# Appendix A. The Gibbs energy function of a linear gas molecule

The Gibbs energy function of a substance is defined as

$$\Phi(T)=-\frac{G^\circ(T)-H^\circ(0)}{T},\tag{A1}$$

where $G^\circ$ is the molar Gibbs energy at the standard pressure $p_0$ and $H^\circ(0)$ is the molar enthalpy at absolute zero. We take $p_0=$ 100 kPa. Problems 1 to 5 derive $\Phi$ for a gas of linear molecules, and Problems 6 to 8 apply it to a model of SiO vapour over silica. The symbols $k$, $h$, $c$ and $N_A$ denote the Boltzmann constant, the Planck constant, the speed of light and the Avogadro constant, and $R=N_Ak$.

The premises and conventions are as follows.

1. The gas is ideal, consists of one isotopic species and obeys Boltzmann statistics.
2. The energy of a molecule is a sum of translational, rotational, vibrational and electronic terms. The molecule rotates as a rigid linear rotor and vibrates harmonically.
3. One electronic level, of degeneracy $g_{\rm el}$, is populated. Each of its states carries the same rotational and vibrational levels.
4. Energies are measured from $\varepsilon_0$, the energy of a molecule at rest with rotational quantum number $J=0$ and every vibration in its ground state. Thus $\varepsilon_0$ contains the zero-point energy. We set $H^\circ(0)=N_A\varepsilon_0$ and keep this reference when symmetry forbids the level $J=0$.
5. The number of nuclear-spin states is divided out of every partition function. It is a product of one factor per nucleus and therefore cancels in a balanced reaction.

A sum of independent energies gives a product of sums of Boltzmann factors, so the partition function of one molecule is

$$q=q_{\rm tr}\,q_{\rm int},\qquad q_{\rm int}=q_{\rm rot}\,q_{\rm vib}\,g_{\rm el}.\tag{A2}$$

## Problem 1. Translation

Find $q_{\rm tr}$ for a molecule of mass $m$ in a cube of edge $L$ and volume $V=L^3$. State the condition under which the sum over levels may be replaced by an integral.

**Solution.** The levels are $h^2(n_x^2+n_y^2+n_z^2)/(8mL^2)$, with each quantum number running over the positive integers. The three directions contribute equal factors:

$$q_{\rm tr}=\Big(\sum_{n=1}^{\infty}e^{-an^2}\Big)^3,\qquad a=\frac{h^2}{8mL^2kT}.$$

The summand decreases with $n$, so the sum lies between the integral from 1 to infinity and the integral from 0 to infinity. These two differ by less than 1, and the second is

$$\int_0^\infty e^{-an^2}\,dn=\frac12\sqrt{\frac{\pi}{a}}=\frac{L}{\Lambda},\qquad \Lambda=\frac{h}{\sqrt{2\pi mkT}}.$$

Replacing the sum by $L/\Lambda$ therefore changes it by less than the fraction $\Lambda/L$ of that value. For an edge much longer than the thermal wavelength $\Lambda$,

$$q_{\rm tr}=\frac{V}{\Lambda^3}=\left(\frac{2\pi mkT}{h^2}\right)^{3/2}V.\tag{A3}$$

## Problem 2. From the partition function to the Gibbs energy

For $N\gg1$ identical molecules, express $\Phi$ through $q_{\rm int}$ and find the molar chemical potential at a pressure $p$.

**Solution.** In Boltzmann statistics the canonical partition function of $N$ indistinguishable molecules is $q^N/N!$, with the energy counted from $N\varepsilon_0$. Stirling's formula, $\ln N!\simeq N\ln N-N$, gives the Helmholtz energy

$$A=N\varepsilon_0-NkT\left(\ln\frac{q}{N}+1\right).$$

By (A3), $q$ is proportional to $V$, so $p=-(\partial A/\partial V)_{T,N}=NkT/V$. In $G=A+pV$ the term $pV=NkT$ cancels the term $-NkT$ that came from the factorial:

$$G=N\varepsilon_0-NkT\ln\frac{q}{N}.$$

Now put $V/N=kT/p$, take one mole and set $p=p_0$. Comparison with (A1) gives

$$\Phi=R\ln\left[\frac{kT}{p_0\Lambda^3}\,q_{\rm int}\right].\tag{A4}$$

The molar Gibbs energy of a pure gas is its chemical potential. At any other pressure it is

$$\mu(T,p)=H^\circ(0)-T\Phi+RT\ln\frac{p}{p_0}.\tag{A5}$$

Boltzmann statistics requires a small mean occupation of each molecular state. No state lies below $\varepsilon_0$, so this occupation is at most $N/q=(p/p_0)\,e^{-\Phi/R}$. A sufficient condition is therefore $N/q\ll1$.

## Problem 3. Rotation and the symmetry number

A rigid linear rotor with moment of inertia $I$ has levels $hcB\,J(J+1)$ of degeneracy $2J+1$, where $B=h/(8\pi^2cI)$ is the rotational constant in wavenumbers. Define $\theta_{\rm rot}=hcB/k$. Find $q_{\rm rot}$ for $\theta_{\rm rot}\ll T$, both for a molecule without a centre of inversion (symmetry number $s=1$) and for one with such a centre ($s=2$).

**Solution.** Write $y=\theta_{\rm rot}/T$ and $f(J)=(2J+1)\,e^{-yJ(J+1)}$. Let $\Sigma_{\rm e}$ and $\Sigma_{\rm o}$ be the sums of $f$ over even and odd $J$. Then

$$q_{\rm rot}=w_{\rm e}\Sigma_{\rm e}+w_{\rm o}\Sigma_{\rm o},$$

where $w_{\rm e}$ and $w_{\rm o}$ are the fractions of the nuclear-spin states that can accompany even and odd $J$.

For $s=1$ there is no restriction, and $w_{\rm e}=w_{\rm o}=1$. For $s=2$, turning the molecule end over end exchanges identical nuclei and multiplies the rotational wavefunction by $(-1)^J$. The exchange symmetry of the total wavefunction then assigns the symmetric spin states to one parity of $J$ and the antisymmetric spin states to the other, so $w_{\rm e}+w_{\rm o}=1$. Both cases are covered by $w_{\rm e}+w_{\rm o}=2/s$.

To evaluate the sums, substitute $u=J(J+1)$ in the corresponding integral:

$$\int_0^\infty f(J)\,dJ=\int_0^\infty e^{-yu}\,du=\frac1y.$$

Each of $2\Sigma_{\rm e}$ and $2\Sigma_{\rm o}$ is a Riemann sum of step 2 for this integral, and differs from it by at most the step times the total variation of $f$. For $y<2$ the function rises to a single maximum at $J=(2y)^{-1/2}-\tfrac12$, of height

$$f_{\max}=\sqrt{2/y}\;e^{y/4-1/2},$$

and then falls to zero. Its total variation is thus less than $2f_{\max}$, and each of $\Sigma_{\rm e}$ and $\Sigma_{\rm o}$ lies within $2f_{\max}$ of $1/(2y)$. The relative difference is less than $4yf_{\max}$, which vanishes as $\sqrt y$ when $y\to0$. In that limit

$$q_{\rm rot}=\frac{w_{\rm e}+w_{\rm o}}{2y}=\frac{T}{s\,\theta_{\rm rot}}=\frac{kT}{s\,hcB}.\tag{A6}$$

The result depends on the two weights through their sum. It is therefore the same whichever parity of $J$ a given vibrational or electronic state assigns to the symmetric spin states, and the product form (A2) holds for $s=2$ as well.

## Problem 4. Vibration

Find $q_{\rm vib}$ for a linear molecule of $n_{\rm a}$ atoms with normal-mode frequencies $\nu_i$.

**Solution.** Of the $3n_{\rm a}$ nuclear coordinates, three locate the centre of mass and two orient the axis. This leaves $3n_{\rm a}-5$ normal modes, with a doubly degenerate bending vibration counted as two. Mode $i$ has the levels $h\nu_i(v+\tfrac12)$ with $v=0,1,2,\dots$

By premise 4 the energy $h\nu_i/2$ is already part of $\varepsilon_0$, so the excitation energies are $v\,h\nu_i$. Each mode contributes a geometric series, and the independent modes multiply:

$$q_{\rm vib}=\prod_{i=1}^{3n_{\rm a}-5}\;\sum_{v=0}^{\infty}e^{-v\theta_i/T}=\prod_{i=1}^{3n_{\rm a}-5}\frac{1}{1-e^{-\theta_i/T}}.\tag{A7}$$

Here $\theta_i=h\nu_i/k=hc\tilde\nu_i/k$ is the vibrational temperature and $\tilde\nu_i$ is the wavenumber of the mode. The series converges at every finite positive temperature, so no condition on $\theta_i/T$ is needed.

## Problem 5. The Gibbs energy function

Assemble $\Phi$. Derive the enthalpy and the entropy from it, and find how it changes with the standard pressure.

**Solution.** Inserting (A2), (A6), (A7) and the expression for $\Lambda$ into (A4) gives

$$\boxed{\;-\frac{G^\circ(T)-H^\circ(0)}{T}=R\ln\left[\left(\frac{2\pi mkT}{h^2}\right)^{3/2}\frac{kT}{p_0}\,\frac{kT}{s\,hcB}\;g_{\rm el}\prod_{i=1}^{3n_{\rm a}-5}\frac{1}{1-e^{-h\nu_i/kT}}\right]\;}\tag{A8}$$

This holds under premises 1 to 5 with $N\gg1$, $L\gg\Lambda$, $N/q\ll1$ and $\theta_{\rm rot}\ll T$. The first factor in the bracket is an inverse volume and $kT/p_0$ is a volume, so the argument of the logarithm is a pure number. The logarithm splits $\Phi$ into four terms:

$$\Phi_{\rm tr}=R\ln\frac{kT}{p_0\Lambda^3},\qquad \Phi_{\rm rot}=R\ln\frac{T}{s\,\theta_{\rm rot}},$$

$$\Phi_{\rm vib}=-R\sum_i\ln\left(1-e^{-\theta_i/T}\right),\qquad \Phi_{\rm el}=R\ln g_{\rm el}.$$

The Gibbs–Helmholtz relation, $d(G^\circ/T)/dT=-H^\circ/T^2$, turns (A1) into $H^\circ(T)-H^\circ(0)=T^2\,d\Phi/dT$. Apart from the vibrational product, the bracket in (A8) is proportional to $T^{7/2}$. Hence

$$H^\circ(T)-H^\circ(0)=\frac72RT+R\sum_i\frac{\theta_i}{e^{\theta_i/T}-1}.\tag{A9}$$

From $G^\circ=H^\circ-TS^\circ$ the entropy is

$$S^\circ=\Phi+\frac{H^\circ(T)-H^\circ(0)}{T}.\tag{A10}$$

Replacing $p_0$ by $p_0'$ adds $-R\ln(p_0'/p_0)$ to $\Phi$ and leaves the chemical potential (A5) unchanged. A standard pressure of one atmosphere in place of 100 kPa lowers $\Phi$ by 0.109 J/(mol K).

## Problem 6. Two model molecules

Take atomic masses of 28 amu for silicon and 16 amu for oxygen. A model SiO molecule has an assumed bond length of 0.15 nm, an assumed vibrational wavenumber of 1200 cm⁻¹ and an assumed $g_{\rm el}=$ 1. For a model O₂ molecule the assumed values are 0.12 nm, 1600 cm⁻¹ and $g_{\rm el}=$ 3, with assumed weights $w_{\rm e}=0$ and $w_{\rm o}=1$. Evaluate the thermochemical functions of both models at $T=$ 1800 K, and check the conditions on statistics and rotation.

**Solution.** A diatomic molecule with atomic masses $m_1$, $m_2$ and bond length $r$ has $m=m_1+m_2$, $I=m_1m_2r^2/m$ and one vibration. The nuclei of SiO differ, so $s=1$. Those of O₂ are identical, so $s=2$. Equations (A8) to (A10) give the following values.

| Quantity | Model SiO | Model O₂ |
|---|---|---|
| $B$ (cm⁻¹) | 0.736 | 1.46 |
| $\theta_{\rm rot}$ (K) | 1.06 | 2.11 |
| Vibrational temperature (K) | 1727 | 2302 |
| $\Phi_{\rm tr}$ (J/(mol K)) | 172.64 | 168.67 |
| $\Phi_{\rm rot}$ (J/(mol K)) | 61.85 | 50.37 |
| $\Phi_{\rm vib}$ (J/(mol K)) | 4.02 | 2.71 |
| $\Phi_{\rm el}$ (J/(mol K)) | 0 | 9.13 |
| $\Phi$ (J/(mol K)) | 238.50 | 230.88 |
| $H^\circ(T)-H^\circ(0)$ (kJ/mol) | 61.3 | 59.8 |
| $S^\circ$ (J/(mol K)) | 272.6 | 264.1 |

In both models translation gives the largest term and rotation the next largest.

At the standard pressure the occupation bound $N/q$ is 3.5 × 10⁻¹³ for SiO and 8.7 × 10⁻¹³ for O₂. Both are far below 1, and they fall in proportion to the pressure.

The ratio $\theta_{\rm rot}/T$ is 5.88 × 10⁻⁴ for SiO and 0.00117 for O₂. Summing the rotational levels term by term, over all $J$ for SiO and over odd $J$ for O₂, raises $\Phi$ above the value from (A8) by 0.0016 and 0.0032 J/(mol K), respectively.

## Problem 7. The solid and the equilibrium constant

Model silica as a solid of fixed composition SiO₂ with nine independent harmonic oscillators per formula unit. Three oscillators have each of the assumed vibrational temperatures $\Theta_j=$ 200, 700 and 1500 K. The model has a nondegenerate ground state and no $pV$ term. For the reaction

$$\mathrm{SiO_2(s)}\rightleftharpoons\mathrm{SiO(g)}+\tfrac12\,\mathrm{O_2(g)}$$

take an assumed enthalpy at absolute zero of $\Delta H^\circ(0)=$ 800 kJ/mol, which includes the zero-point energies. Find the equilibrium constant and the reaction enthalpy at 1800 K.

**Solution.** The oscillators are attached to distinguishable sites, so their partition function contains no factor $1/N!$. Without a $pV$ term the Gibbs energy of the solid equals its Helmholtz energy and is independent of pressure. Applying the geometric series of (A7) to each oscillator gives

$$\Phi_{\rm s}=-3R\sum_{j=1}^{3}\ln\left(1-e^{-\Theta_j/T}\right),\qquad \mu_{\rm s}=H_{\rm s}^\circ(0)-T\Phi_{\rm s}.$$

The enthalpy increment is again $T^2\,d\Phi_{\rm s}/dT$:

$$H_{\rm s}^\circ(T)-H_{\rm s}^\circ(0)=3R\sum_{j=1}^{3}\frac{\Theta_j}{e^{\Theta_j/T}-1}.$$

At 1800 K the model solid has $\Phi_{\rm s}=$ 98.65 J/(mol K) and an enthalpy increment of 107.9 kJ/mol.

Equilibrium requires $\mu_{\rm SiO}+\tfrac12\mu_{\rm O_2}=\mu_{\rm s}$. In an ideal mixture each gas obeys (A5) with its partial pressure. Collecting the pressure terms on one side defines

$$K=\frac{p_{\rm SiO}}{p_0}\left(\frac{p_{\rm O_2}}{p_0}\right)^{1/2},\tag{A11}$$

and the remaining terms give

$$\ln K=\frac{\Delta\Phi}{R}-\frac{\Delta H^\circ(0)}{RT},\qquad \Delta\Phi=\Phi_{\rm SiO}+\tfrac12\Phi_{\rm O_2}-\Phi_{\rm s}.\tag{A12}$$

With the table of Problem 6, $\Delta\Phi=$ 255.29 J/(mol K). Then $\Delta\Phi/R=$ 30.70 and $\Delta H^\circ(0)/RT=$ 53.45, so the model has $K=$ 1.32 × 10⁻¹⁰.

Adding the enthalpy increments of the products to $\Delta H^\circ(0)$, and subtracting that of the solid, gives $\Delta H^\circ(T)=$ 783.2 kJ/mol. Differentiating (A12) with $T^2\,d\Delta\Phi/dT=\Delta H^\circ(T)-\Delta H^\circ(0)$ yields the van 't Hoff equation,

$$\frac{d\ln K}{dT}=\frac{\Delta H^\circ(T)}{RT^2}.\tag{A13}$$

## Problem 8. SiO vapour over silica at 1800 K

Let the model solid be the one condensed phase, and let the gas consist of the two model molecules.

(a) Find the SiO pressure when the oxygen pressure is imposed.

(b) Find it when an excess of the solid evaporates into a closed, initially empty vessel.

(c) Determine how the result of (b) responds to the temperature, to $\Delta H^\circ(0)$ and to the symmetry number of O₂.

(d) Find the lowest total pressure at which the gas can be in equilibrium with the solid.

**Solution.** (a) Solving (A11) for the SiO pressure gives

$$\log_{10}\frac{p_{\rm SiO}}{p_0}=\log_{10}K-\frac12\log_{10}\frac{p_{\rm O_2}}{p_0}.\tag{A14}$$

In a volatility diagram, which plots the logarithm of the SiO pressure against that of the oxygen pressure, this is a straight line of slope $-\tfrac12$. Three points on the model's line are:

| Imposed $p_{\rm O_2}$ (Pa) | $p_{\rm SiO}$ (Pa) |
|---|---|
| 0.0001 | 0.417 |
| 0.01 | 0.0417 |
| 1 | 0.00417 |

(b) The solid keeps its composition, so the gas receives one O₂ molecule for every two SiO molecules. This is congruent evaporation, with $p_{\rm O_2}=p_{\rm SiO}/2$. Equation (A11) becomes $K=(p_{\rm SiO}/p_0)^{3/2}/\sqrt2$, and with (A12)

$$p_{\rm SiO}=2^{1/3}K^{2/3}p_0=2^{1/3}p_0\exp\left[\frac{2\Delta\Phi}{3R}-\frac{2\Delta H^\circ(0)}{3RT}\right].\tag{A15}$$

The model gives $p_{\rm SiO}=$ 0.0326 Pa and $p_{\rm O_2}=$ 0.0163 Pa.

(c) By (A13) and (A15), $d\ln p_{\rm SiO}/dT=2\Delta H^\circ(T)/(3RT^2)$, which equals 0.0194 K⁻¹. Raising the assumed $\Delta H^\circ(0)$ by $\delta=$ 10 kJ/mol multiplies the pressure by $e^{-2\delta/3RT}=$ 0.641. Omitting the symmetry number of O₂ would add $R\ln2$ to $\Phi_{\rm O_2}$ and half as much to $\Delta\Phi$. It would make $K$ too large by the factor $\sqrt2$ and the SiO pressure too large by the factor $2^{1/3}$.

(d) Put $x=p_{\rm O_2}/p_0$. Along the line (A14) the total pressure $P$ obeys $P/p_0=Kx^{-1/2}+x$, so

$$\frac{d(P/p_0)}{dx}=1-\frac12Kx^{-3/2}=1-\frac{p_{\rm SiO}}{2p_{\rm O_2}}.$$

The derivative vanishes at $p_{\rm O_2}=p_{\rm SiO}/2$, and the second derivative, $\tfrac34Kx^{-5/2}$, is positive. The congruent state of part (b) is therefore the equilibrium state of lowest total pressure:

$$P_{\min}=\tfrac32\,2^{1/3}K^{2/3}p_0.$$

At fixed gas composition the pressure product on the right of (A11) grows as $P^{3/2}$, and it reaches $K$ at a total pressure of at least $P_{\min}$. Below $P_{\min}$ the product is smaller than $K$, so $\mu_{\rm SiO}+\tfrac12\mu_{\rm O_2}<\mu_{\rm s}$ and evaporation lowers the Gibbs energy. At 1800 K the model silica thus evaporates into any mixture of SiO and O₂ whose total pressure is held below 0.0489 Pa.

The total pressure $P$ is compared in the figure with its two parts, $p_{\rm SiO}$ and $p_{\rm O_2}$, as the oxygen pressure over the model solid is varied at 1800 K. At low oxygen pressure $P$ follows the SiO line (A14), of slope $-\tfrac12$, and at high oxygen pressure it follows the O₂ line, of slope 1. Between these regimes it passes through $P_{\min}$ at the congruent state, $p_{\rm O_2}=$ 0.0163 Pa, where the SiO pressure is twice the oxygen pressure.

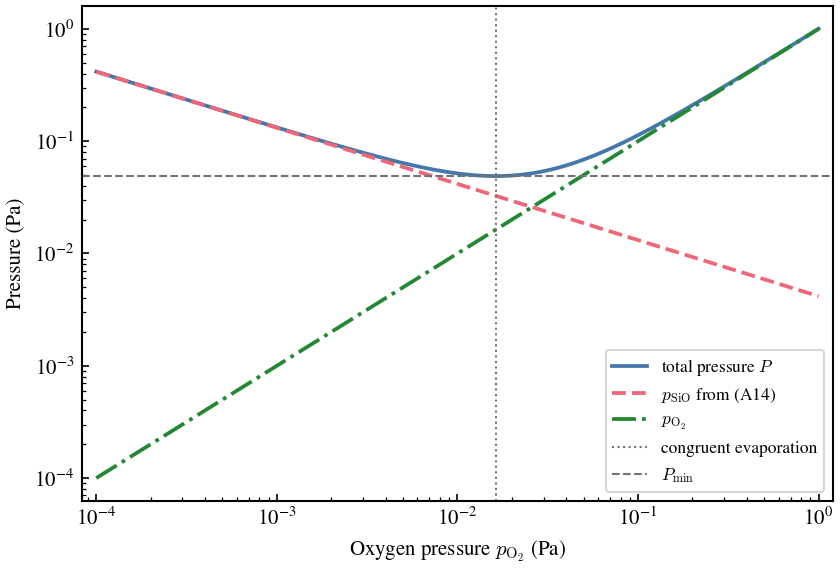

